# Wurtzite to rock-salt crossover of ScAlN strained to GaN

The alloy is $\mathrm{Sc}_x\mathrm{Al}_{1-x}\mathrm{N}$, where $x$ is the fraction of cation sites held by Sc. Two structures compete: wurtzite (wz) and rock salt (rs). The task is to find the composition at which their energies are equal, first for free alloys and then for a wurtzite film held to the in-plane lattice of GaN.

At each **Predict** line, cover what follows and write down your answer before reading on.

## 1. Premises and conventions

All energies are counted per formula unit, that is, per cation-nitrogen pair.

1. Each phase is a single-phase random alloy. The two phases are compared at the same $x$, so separation into regions of different composition is excluded.
2. The energy $E_\varphi(x)$ of phase $\varphi$ is a quadratic polynomial in $x$.
3. Pressure terms, surface and interface energies, and differences in vibrational and electronic entropy are left out of the model.
4. For AlN the rock-salt energy lies above the wurtzite energy by $H>0$. For ScN it lies below by $J>0$:

$$E_{rs}(0)-E_{wz}(0)=H,\qquad E_{rs}(1)-E_{wz}(1)=-J .$$

The minus sign belongs to the definition: $J$ itself is positive.

**Predict.** A random alloy has configurational entropy. Does it move the crossing?

Random occupation of the cation sites gives the entropy per formula unit

$$s(x)=-k_B\left[x\ln x+(1-x)\ln(1-x)\right].$$

It depends on $x$ but not on the structure. At equal $x$ and equal temperature $T$, the term $-Ts$ is therefore the same in both free energies and cancels in their difference. The crossing follows from the energies.

## 2. The energy of one phase

Subtract from $E_\varphi(x)$ the straight line that joins its end values. The remainder is at most quadratic and vanishes at $x=0$ and at $x=1$.

**Predict.** What form must this remainder have?

A polynomial of degree two or less with zeros at 0 and 1 is a constant times $x(1-x)$. Call the constant $W_\varphi$, the mixing parameter of the phase. Then

$$E_\varphi(x)=(1-x)E_\varphi(0)+xE_\varphi(1)+W_\varphi\,x(1-x).$$

A positive $W_\varphi$ raises the alloy above the line between its end members, and a negative one lowers it.

## 3. The energy difference

Define $\Delta(x)=E_{rs}(x)-E_{wz}(x)$. Wurtzite has the lower energy where $\Delta>0$, rock salt where $\Delta<0$.

**Predict.** How many mixing parameters survive the subtraction?

One survives, the difference

$$w=W_{rs}-W_{wz}.$$

Subtracting the two energies term by term and inserting the end values gives

$$\Delta(x)=(1-x)H-xJ+w\,x(1-x).$$

Write $S=H+J$ and collect powers of $x$:

$$\Delta(x)=H+(w-S)x-wx^2 .$$

The condition $\Delta(x)=0$, multiplied by $-1$, becomes

$$wx^2+(S-w)x-H=0 .$$

## 4. There is one crossing in the alloy range

**Predict.** A quadratic can have two zeros. Can both lie between AlN and ScN?

The end values are $\Delta(0)=H>0$ and $\Delta(1)=-J<0$. Since $\Delta$ is continuous, at least one zero lies between them. If both zeros of the quadratic lay between 0 and 1, counting a double zero twice, $\Delta$ would have the same sign at the two ends. It has opposite signs, so there is one simple zero in the interval. For $w=0$ the function is a straight line, and the same count holds.

Call this zero $x_c$. As $x$ increases through it, $\Delta$ passes from positive to negative. The stable phase of the pair therefore changes from wurtzite to rock salt, and the slope satisfies $\Delta'(x_c)<0$. This sign will pick the right root.

## 5. Solving and choosing the root

For $w\neq0$ the quadratic formula gives

$$x_\pm=\frac{w-S\pm\sqrt D}{2w},\qquad D=(S-w)^2+4wH .$$

For negative $w$ the second term of $D$ is negative, so the sign of $D$ needs a proof. Expand, with $S=H+J$:

$$D=w^2-2w(H+J)+4wH+(H+J)^2=w^2+2w(H-J)+(H+J)^2 .$$

Now use $(H+J)^2=(H-J)^2+4HJ$:

$$D=(w+H-J)^2+4HJ .$$

Since $H$ and $J$ are positive, $D>0$ for every real $w$.

**Predict.** Which sign of the square root belongs to $x_c$? Does the choice change when $w$ changes sign?

Use the slope. Differentiation gives

$$\Delta'(x)=w-S-2wx .$$

The roots obey $2wx_\pm=w-S\pm\sqrt D$. Inserting this yields

$$\Delta'(x_\pm)=\mp\sqrt D .$$

The negative slope belongs to the upper sign, whether $w$ is positive or negative. Hence

$$\boxed{x_c=\frac{w-H-J+\sqrt{(H+J-w)^2+4wH}}{2w}}$$

Multiplying $H$, $J$ and $w$ by one common factor leaves $x_c$ unchanged. Energies per atom thus give the same crossing as energies per formula unit, provided all three are converted.

## 6. The limit of equal mixing parameters

At $w=0$ the boxed expression has the form $0/0$.

**Predict.** Which factor removes the vanishing denominator?

Multiply numerator and denominator by $\sqrt D+S-w$. This factor is positive. For $w<0$ both $\sqrt D$ and $S-w$ are positive. For $w>0$, $D$ exceeds $(S-w)^2$, so $\sqrt D>|S-w|$.

The new numerator is

$$(\sqrt D)^2-(S-w)^2=4wH .$$

Cancelling $2w$ leaves

$$x_c=2\,\frac{H}{H+J-w+\sqrt D} .$$

At $w=0$, $\sqrt D=H+J$, and so

$$\lim_{w\to0}x_c=\frac{H}{H+J} .$$

This is the zero of the straight line $H-(H+J)x$, as it must be.

**Predict.** If mixing costs more energy in rock salt than before, does $x_c$ rise or fall?

Differentiate $\Delta(x_c(w),w)=0$ with respect to $w$. The explicit derivative of $\Delta$ is $x_c(1-x_c)$, and its slope in $x$ is $-\sqrt D$. Therefore

$$-\sqrt D\,\frac{dx_c}{dw}+x_c(1-x_c)=0,\qquad \frac{dx_c}{dw}=\frac{x_c(1-x_c)}{\sqrt D}>0 .$$

The crossing rises: a larger $w$ extends the wurtzite range. At $w=0$ the derivative is $HJ/(H+J)^3$, which gives the expansion

$$x_c=\frac{H}{H+J}+\frac{HJ}{(H+J)^3}\,w+O(w^2).$$

## 7. Elastic energy of the film on GaN

Now place the alloy on GaN, under these further premises:

5. The wurtzite film is coherent with a thick GaN substrate. Its $c$ axis is normal to the interface and its top surface is free. The substrate is unstrained and stores no elastic energy.
6. The rock-salt competitor is relaxed and carries no elastic energy.
7. The film obeys linear elasticity. Its stiffnesses $C_{ij}$ and its volume $v$ per formula unit are independent of $x$.
8. The natural in-plane lattice parameter of the film is linear in composition,

$$a(x)=a_s\left[1+g(x-x_m)\right],\qquad g>0,$$

where $a_s$ is the in-plane parameter of GaN and $x_m$ is the composition of lattice match.

Coherence stretches $a(x)$ to $a_s$. To first order in the misfit, the in-plane strain is

$$\epsilon=\frac{a_s-a(x)}{a(x)}=-g(x-x_m).$$

Positive strain means tension. The film is in tension for $x<x_m$ and in compression for $x>x_m$.

The strain is $\epsilon$ along both in-plane axes and $\epsilon_3$ along $c$. In a hexagonal crystal, shear strains do not couple to these normal strains, and none is imposed, so they are zero at the energy minimum. The elastic energy per volume is then

$$u=(C_{11}+C_{12})\epsilon^2+2C_{13}\,\epsilon\,\epsilon_3+\tfrac12C_{33}\,\epsilon_3^2 .$$

**Predict.** The substrate fixes $\epsilon$. What fixes $\epsilon_3$?

The free surface does: the normal stress $\partial u/\partial\epsilon_3$ must vanish. Thus

$$2C_{13}\epsilon+C_{33}\epsilon_3=0,\qquad \epsilon_3=-\frac{2C_{13}}{C_{33}}\,\epsilon .$$

Because $C_{33}>0$, this is a minimum of $u$. Insert it. The coupling term contributes $-4C_{13}^2\epsilon^2/C_{33}$ and the last term contributes $+2C_{13}^2\epsilon^2/C_{33}$. Their sum gives

$$u=M\epsilon^2,\qquad M=C_{11}+C_{12}-\frac{2C_{13}^2}{C_{33}} .$$

There is no factor $\tfrac12$ in $u=M\epsilon^2$, because two in-plane directions each contribute $\tfrac{1}{2}M\epsilon^2$.

Multiplying by $v$ gives the elastic energy per formula unit:

$$e(x)=K(x-x_m)^2,\qquad K=vMg^2 .$$

## 8. The strained crossing has the same form

**Predict.** Does the elastic energy enter the difference $E_{rs}-E_{wz}$ with a plus or a minus sign?

It raises the wurtzite energy, which is subtracted, so it enters with a minus sign:

$$\Delta_s(x)=(1-x)H-xJ+w\,x(1-x)-K(x-x_m)^2 .$$

This is still quadratic. Section 2 showed how to write any quadratic as a line between end values plus a multiple of $x(1-x)$. Apply this to the elastic term. Its end values are $Kx_m^2$ and $K(1-x_m)^2$, and its coefficient of $x^2$ is $K$. The product $x(1-x)$ contains $-x^2$, so its multiplier is $-K$:

$$K(x-x_m)^2=(1-x)Kx_m^2+xK(1-x_m)^2-K\,x(1-x).$$

Subtracting this from the free-alloy difference gives

$$\Delta_s(x)=(1-x)H_s-xJ_s+w_s\,x(1-x),$$

with the three replaced parameters

$$H_s=H-Kx_m^2,\qquad J_s=J+K(1-x_m)^2,\qquad w_s=w+K .$$

**Predict.** Must the quadratic be solved again?

No. Sections 4 and 5 used the form of $\Delta$ and the signs of $H$ and $J$. Here $J_s>0$ holds by construction. If also $H_s>0$, which means $Kx_m^2<H$, and if $w_s\neq0$, the earlier result carries over:

$$\boxed{x_s=\frac{w_s-H_s-J_s+\sqrt{D_s}}{2w_s},\qquad D_s=(H_s+J_s-w_s)^2+4w_sH_s}$$

Equal mixing parameters of the free phases, $w=0$, no longer make this problem linear, because $w_s=K$ remains.

## 9. Where the strained crossing lies

Assume that lattice match occurs inside the free wurtzite range, $0<x_m<x_c$.

**Predict.** On which side of $x_c$ does $x_s$ lie? Can strain push it below $x_m$?

Evaluate $\Delta_s$ at the two known compositions. At $x_c$ the free-alloy difference vanishes, so

$$\Delta_s(x_c)=-K(x_c-x_m)^2<0 .$$

At $x_m$ the elastic energy vanishes, so

$$\Delta_s(x_m)=\Delta(x_m)>0 .$$

The single zero of $\Delta_s$ between 0 and 1 must therefore lie between these points:

$$x_m<x_s<x_c .$$

Strain lowers the crossing but leaves it above lattice match. Since $x_s>x_m$, the wurtzite film at the crossing is under in-plane compression.

The condition at $x_s$ can also be read as an energy balance:

$$\Delta(x_s)=K(x_s-x_m)^2 .$$

The advantage that free wurtzite would have at this composition equals the elastic energy it must pay.

**Predict.** The misfit slope $g$ enters through $K\propto g^2$. How does a small relative change of $g$ move $x_s$?

Differentiate $\Delta_s(x_s(K),K)=0$ with respect to $K$ at fixed $H$, $J$, $w$ and $x_m$. The slope of $\Delta_s$ at the crossing is $-\sqrt{D_s}$, by the result of Section 5. Hence

$$\frac{dx_s}{dK}=-\frac{(x_s-x_m)^2}{\sqrt{D_s}} .$$

At fixed $v$ and $M$, the derivative $dK/d\ln g$ is twice $K$, so

$$\frac{dx_s}{d\ln g}=-2\,\frac{K(x_s-x_m)^2}{\sqrt{D_s}} .$$

## 10. Numerical illustration

Take a model ScAlN film on GaN. All inputs in the table are assumed parameters, so the compositions obtained are those of the model.

| Assumed parameter | Value |
|---|---|
| $H$ | 0.40 eV |
| $J$ | 0.30 eV |
| $w$ | 0.10 eV |
| $C_{11}$ of the film | 350 GPa |
| $C_{12}$ of the film | 140 GPa |
| $C_{13}$ of the film | 110 GPa |
| $C_{33}$ of the film | 300 GPa |
| $v$ per formula unit | 22 Å³ |
| $g$ | 0.15 |
| $x_m$ | 0.15 |

**Step 1: the free alloy.** With equal mixing parameters the crossing would be $H/(H+J)=$ 0.571. With the assumed $w$, the full formula gives $x_c=$ 0.606.

**Step 2: the elastic coefficient.** The stiffnesses give $M=$ 409 GPa. Then $K=vMg^2=$ 1.26 eV per formula unit.

**Step 3: the replaced parameters.** These are $H_s=$ 0.372 eV, $J_s=$ 1.21 eV and $w_s=$ 1.36 eV. The condition $H_s>0$ is met.

**Predict.** Before the last step, give the interval in which $x_s$ must lie.

Since $x_m<x_c$, Section 9 places it between 0.15 and 0.606.

**Step 4: the strained crossing.** The second boxed formula gives

$x_s=$ **0.447**.

Strain has lowered the crossing by 0.158 in Sc fraction.

**Step 5: the balance.** At $x_s$ the in-plane strain is −4.46 percent, a compression. The elastic energy is 0.112 eV per formula unit, and the free-alloy advantage of wurtzite is 0.112 eV, as the balance requires.

At which Sc fraction does the elastic energy use up the advantage of free wurtzite? The plot shows $\Delta(x)$ and $K(x-x_m)^2$ against $x$, with $H=$ 0.40 eV, $J=$ 0.30 eV, $w=$ 0.10 eV, $K=$ 1.26 eV and $x_m=$ 0.15 held fixed. The two curves meet at $x_s=$ 0.447, while $\Delta$ itself reaches zero only at $x_c=$ 0.606.

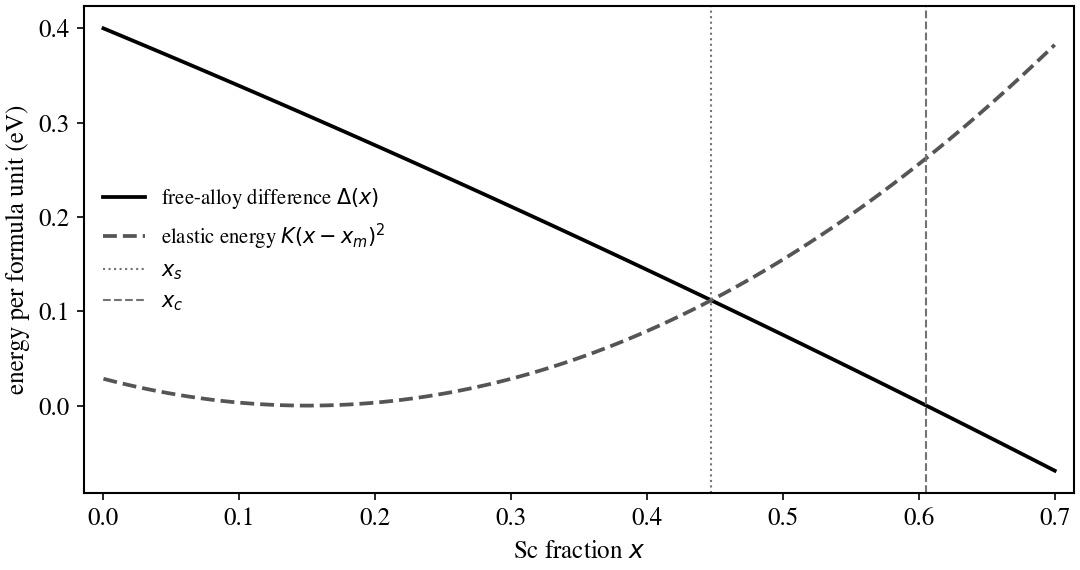

**Step 6: the sensitivity.** Here $dx_s/d\ln g=$ −0.155. To first order, raising $g$ by 1 percent therefore changes $x_s$ by −0.00155. In this model, wurtzite has the lower energy below a Sc fraction of 0.447, and relaxed rock salt has the lower energy above it.